# Oxygen capture and the growth of dislocation locking in a silicon wafer

## Comment 1. What is claimed, and in which symbols

A straight edge dislocation lies along the $z$ axis of a silicon crystal that holds interstitial oxygen at the uniform concentration $c_0$, in atoms per volume. The line is fresh at $t=0$. The temperature $T$ is absolute, $D$ is the oxygen diffusivity, and $n(t)$ is the number of atoms captured per length of line since $t=0$.

The interaction energy of one oxygen atom with the line is

$$U(r,\theta)=\frac{A\sin\theta}{r},\qquad A>0,$$

with $\theta$ measured from the $+x$ axis, which is the glide direction. Positive $U$ means repulsion, so the half-space $y>0$ repels and the half-space $y<0$ attracts. Write

$$\beta=\frac{AD}{k_BT},$$

which has the dimension of volume per time. The claims are

$$n(t)=3\left(\frac{\pi}{2}\right)^{1/3}c_0\,(\beta t)^{2/3},\qquad \tau_u(t)=\frac{n(t)\,G}{b^2}.$$

Here $\tau_u$ is the unlocking stress, a shear stress resolved on the slip plane along the Burgers vector of length $b$. The energy $G$ is the cost of releasing one captured atom while the line glides a distance $b$.

## Comment 2. Where $A$ comes from

In isotropic elasticity, with shear modulus $\mu$ and Poisson ratio $\nu$, an edge dislocation whose extra half-plane lies at $y>0$ has the in-plane normal stresses

$$\sigma_{xx}=-\frac{\mu b}{2\pi(1-\nu)}\frac{y(3x^2+y^2)}{r^4},\qquad \sigma_{yy}=\frac{\mu b}{2\pi(1-\nu)}\frac{y(x^2-y^2)}{r^4}.$$

Plane strain adds $\sigma_{zz}=\nu(\sigma_{xx}+\sigma_{yy})$. The pressure $p$ is minus one third of the sum of the three:

$$p=\frac{\mu b(1+\nu)}{3\pi(1-\nu)}\frac{\sin\theta}{r}.$$

A point defect with isotropic relaxation volume $\Delta V$ has the interaction energy $p\,\Delta V$. Hence

$$A=\frac{\mu b(1+\nu)}{3\pi(1-\nu)}\,\Delta V .$$

An atom that expands the lattice has $\Delta V>0$ and is drawn to the side under tension, $y<0$.

## Comment 3. What "early" means

The oxygen flux has a diffusion part and a drift part. With the Einstein relation for the mobility, conservation of atoms reads

$$\frac{\partial c}{\partial t}=D\nabla^2c+\frac{D}{k_BT}\nabla\!\cdot(c\nabla U).$$

To compare the two parts at a time $t_0$, measure time in units of $t_0$ and length in units of $\ell=(\beta t_0)^{1/3}$. The drift term then has coefficient 1, and the diffusion term has coefficient

$$\varepsilon=\frac{Dt_0}{\ell^2}=(Dt_0)^{1/3}\left(\frac{k_BT}{A}\right)^{2/3}.$$

This coefficient tends to zero as $t_0\to0$. The early law sets $\varepsilon=0$: each atom moves with the drift velocity

$$\mathbf v=-\frac{D}{k_BT}\nabla U .$$

The line is a point sink in the $xy$ plane. Atoms that reach it stay there, and none leave it.

# First derivation: follow each atom

## Comment 4. The paths are circles

Let $\varphi=\theta+\pi/2$ be the angle from the attractive axis, which points straight down. Then $U=-A\cos\varphi/r$. Its radial derivative is $A\cos\varphi/r^2$ and its azimuthal derivative per length is $A\sin\varphi/r^2$, so

$$|\nabla U|=\frac{A}{r^2}.$$

Try the circle through the origin $r=d\sin\varphi$, with $0<\varphi<\pi$ and diameter $d$ along $+x$. Its arc element is

$$ds=\sqrt{(dr)^2+(r\,d\varphi)^2}=d\,d\varphi .$$

On this circle $U=-(A/d)\cot\varphi$, and its slope along the arc is

$$\frac{dU}{ds}=\frac{A}{d^2\sin^2\varphi}=\frac{A}{r^2}.$$

The slope along the arc equals the full gradient, so the gradient has no component across the circle. The circle is therefore a path of the drift. The slope is positive, so atoms move towards smaller $\varphi$ and reach the line from the attractive side. An atom that starts above the slip plane first moves away from the line, rounds the circle and arrives from below.

## Comment 5. The time of arrival

The speed is $\beta/r^2$, so

$$\frac{d\varphi}{dt}=-\frac{\beta}{d^3\sin^2\varphi}.$$

An atom that starts at angle $\varphi$ on the circle of diameter $d$ arrives after

$$t_a=\frac{d^3}{\beta}\,g(\varphi),\qquad g(\varphi)=\int_0^{\varphi}\sin^2\varphi'\,d\varphi'=\frac{\varphi}{2}-\frac{\sin2\varphi}{4}.$$

## Comment 6. The captured area, without inverting $g$

By time $t$ the captured atoms are those with $t_a\le t$. Since $d=r/\sin\varphi$, their starting points satisfy

$$r\le r_c(\varphi)=\sin\varphi\left[\frac{\beta t}{g(\varphi)}\right]^{1/3}.$$

The left half-plane is the mirror image of the right one. The area of both together is

$$S(t)=2\int_0^\pi\frac{r_c^2}{2}\,d\varphi=(\beta t)^{2/3}\int_0^\pi\frac{\sin^2\varphi}{g(\varphi)^{2/3}}\,d\varphi .$$

The numerator is $dg/d\varphi$. With $g$ itself as the variable, which runs from $0$ to $\pi/2$,

$$S(t)=(\beta t)^{2/3}\int_0^{\pi/2}g^{-2/3}\,dg=3\left(\frac{\pi}{2}\right)^{1/3}(\beta t)^{2/3}.$$

Each unit of area held $c_0$ atoms per length of line at the start. Thus $n=c_0S$, which is the first claim.

## Comment 7. Unlocking from the work done

Let the line glide slowly from $x=0$ to $x=b$ while the captured atoms stay behind. The stress $\tau(x)$ is adjusted to hold the line in balance at each $x$. The Peach–Koehler force per length is $\tau b$, and the work per length pays for the release of $n$ atoms:

$$\int_0^b\tau(x)\,b\,dx=nG .$$

The mean stress over the release path is therefore

$$\bar\tau=\frac{1}{b}\int_0^b\tau(x)\,dx=\frac{nG}{b^2}.$$

The largest stress on the path is at least this mean. It equals the mean if the resistance is uniform, and this is the second claim.

# Second derivation: balance the supply in flow tubes

## Comment 8. A stream function replaces the paths

In Cartesian form $U=Ay/(x^2+y^2)$, and the drift velocity is

$$v_x=\frac{2\beta xy}{(x^2+y^2)^2},\qquad v_y=\frac{\beta(y^2-x^2)}{(x^2+y^2)^2}.$$

Both components follow from one function,

$$\psi=\frac{\beta x}{x^2+y^2},\qquad v_x=-\frac{\partial\psi}{\partial y},\qquad v_y=\frac{\partial\psi}{\partial x}.$$

The mixed derivatives cancel in $\nabla\cdot\mathbf v$, so the flow conserves area away from the line. The concentration carried by a moving element then stays at $c_0$. The drift brings atoms to the line without enriching the oxygen on the way.

The velocity is tangent to the contours of $\psi$. For $x>0$ the contour $\psi=\beta/d$ is $x^2+y^2=xd$, a circle through the origin with diameter $d$. The difference of $\psi$ between two contours is the area of fluid that passes between them per time.

## Comment 9. Each tube has a stock and a delivery rate

Take the tube between the circles of diameters $d$ and $d+\delta d$, with $\delta d$ small. Its area is the increment of $\pi d^2/4$:

$$\delta a=\frac{\pi d}{2}\,\delta d .$$

The area it delivers to the line per time is the increment of $\beta/d$ in magnitude:

$$\delta q=\frac{\beta}{d^2}\,\delta d .$$

The line emits no atoms, so an empty stretch grows from the upper end of the tube. The filled stretch keeps concentration $c_0$ and delivers at the steady rate $c_0\,\delta q$ until the tube is empty. That happens at

$$t_e(d)=\frac{\delta a}{\delta q}=\frac{\pi d^3}{2\beta}.$$

At time $t$ the tubes with $d<d_*$ are empty and those with $d>d_*$ still deliver, where

$$d_*=\left(\frac{2\beta t}{\pi}\right)^{1/3}.$$

## Comment 10. Adding the tubes

The empty tubes have given their whole stock, and the others have given their rate times $t$. With a factor 2 for the two half-planes,

$$n=2c_0\left[\int_0^{d_*}\frac{\pi s}{2}\,ds+\int_{d_*}^{\infty}\frac{\beta t}{s^2}\,ds\right]=2c_0\left[\frac{\pi d_*^2}{4}+\frac{\beta t}{d_*}\right].$$

Since $\beta t=\pi d_*^3/2$, the second term in the bracket is $\pi d_*^2/2$, twice the first. One third of the captured atoms came from tubes that are now empty, and two thirds from tubes that still deliver. The sum is

$$n=\frac{3\pi}{2}c_0d_*^2=3\left(\frac{\pi}{2}\right)^{1/3}c_0(\beta t)^{2/3}.$$

The rate of capture comes from the tubes that still deliver:

$$\frac{dn}{dt}=\frac{2c_0\beta}{d_*}=2\left(\frac{\pi}{2}\right)^{1/3}c_0\,\beta^{2/3}t^{-1/3}.$$

Its integral from $0$ to $t$ returns the same $n$. The rate falls because the tubes nearest the line, which deliver fastest, empty first.

## Comment 11. Unlocking from the loss of balance

Let the release energy of each atom rise uniformly from $0$ to $G$ over the distance $b$. At constant stress $\tau$ the energy per length of a line displaced by $x$, with the work of the stress included, is

$$E(x)=\left(\frac{nG}{b}-\tau b\right)x,\qquad 0\le x\le b .$$

If the bracket is positive, the line is held at $x=0$. If it is negative, the energy falls all the way to $x=b$ and the line leaves its atoms. The change occurs at $\tau=nG/b^2$.

The threshold depends on the shape of this rise. For the smooth profile $G\sin^2(\pi x/2b)$ per atom, the steepest slope is $\pi G/(2b)$, at $x=b/2$. The stress that removes the last point of balance is then $\pi/2$ times $nG/b^2$.

# What each route assumes

## Comment 12. Shared premises

Both routes take a straight, isolated line, the field $A\sin\theta/r$ down to the line, drift without diffusion, and capture without return. The oxygen is uniform at $t=0$, and $D$ and $T$ are constant. For unlocking, both take a rigid line that moves as a whole, the same $G$ for each captured atom, no thermal help over the barrier and no other resistance to glide.

## Comment 13. Premises that differ

| Step | First derivation | Second derivation |
|---|---|---|
| Motion | travel time of each atom on its path | steady area flux in each tube |
| Use of $c_0$ | counts starting points at $t=0$ | needs $c=c_0$ in the filled part at later times |
| Property of $U$ | its gradient along the circles | $\nabla^2U=0$, so that the flow conserves area |
| Unlocking | slow glide in balance; yields the mean stress | constant stress and uniform slope; yields the threshold |

The first route can be repeated for a field with $\nabla^2U\neq0$ if its paths and travel times are known. The second needs no travel time along a path, but its constant concentration is lost if $\nabla^2U\neq0$.

# Consequences and a worked case

## Comment 14. The angular factor cannot be dropped

Suppose that the pull were directed inwards with speed $\beta/r^2$ at each angle. An atom from radius $r$ would arrive after $r^3/(3\beta)$, and the captured number would be $\pi c_0(3\beta t)^{2/3}$. This is 1.87 times the correct $n$. The exponent $2/3$ survives this shortcut, but the prefactor does not.

The reach $(3\beta t)^{1/3}$ is correct straight below the line, because $\sin^3\varphi\approx\varphi^3$ and $g(\varphi)\approx\varphi^3/3$ for small $\varphi$. On the slip plane, $\varphi=\pi/2$ and $g=\pi/4$, so the reach is $(4\beta t/\pi)^{1/3}$. Straight above the line it shrinks to zero.

Setting $t_a=t$ in the first derivation gives the reach $r_c(\varphi)$, which is plotted here in units of $(\beta t)^{1/3}$, so that one curve serves all hold times. The reach meets the constant value of the inward-pull shortcut only near the attractive axis and falls steadily towards zero on the repulsive side. The gap between the two is the region that the shortcut wrongly counts as captured.

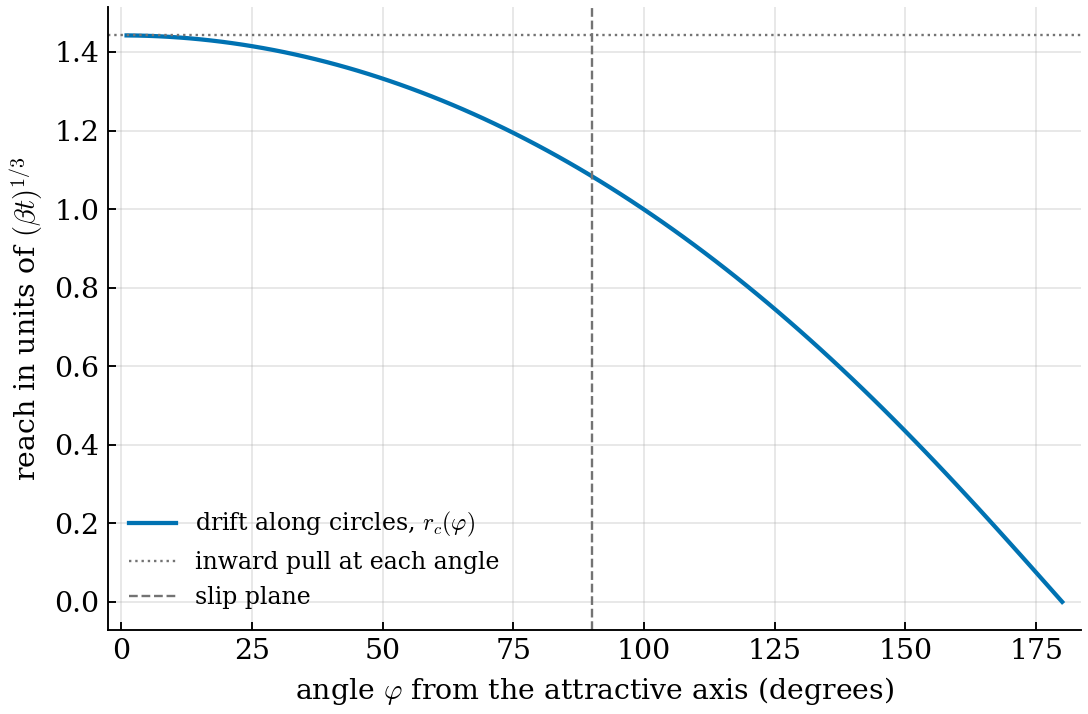

## Comment 15. Locking as a clock

The two claims combine to

$$\tau_u(t)=3\left(\frac{\pi}{2}\right)^{1/3}\frac{c_0G}{b^2}\left(\frac{ADt}{k_BT}\right)^{2/3}.$$

An eightfold hold time gives a fourfold unlocking stress. Doubling $c_0$ doubles the stress at a fixed time. The time needed to reach a chosen $\tau_u$ is

$$t=\frac{k_BT}{AD}\left[\frac{\tau_ub^2}{3(\pi/2)^{1/3}c_0G}\right]^{3/2}.$$

## Comment 16. Czochralski silicon at 550 °C

The wafer holds 5 × 10¹⁷ oxygen atoms per cm³ at $T=$ 823.15 K. The compiled elastic constants of silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model uses them unchanged at the hold temperature. Their Voigt averages, with bulk modulus $\kappa$, are

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \kappa=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)},$$

which gives $\mu=$ 68.0 GPa and $\nu=$ 0.218.

The other parameters are assumed: $b=$ 0.38 nm, $\Delta V=$ 0.02 nm³, $D=$ 4 × 10⁻¹⁷ cm²/s and $G=$ 0.5 eV. They yield $A=$ 0.533 eV nm and $\beta=$ 0.0301 nm³/s. The results below are those of this model.

| Hold time (s) | $n$ (atoms per nm) | $\tau_u$ (MPa) | $\varepsilon$ |
|---|---|---|---|
| 60 | 0.00258 | 1.43 | 0.16 |
| 300 | 0.00755 | 4.19 | 0.28 |
| 600 | 0.0120 | 6.65 | 0.35 |

The last column is the coefficient of the omitted diffusion term. It grows as $t^{1/3}$, so the drift premise weakens as the hold goes on. The stresses in the table are the drift law's values and contain no correction for diffusion.

At the longest time in the table the line holds 0.0046 atoms per length $b$, which is less than one. An unlocking stress of 5 MPa is reached after 391 s in this model.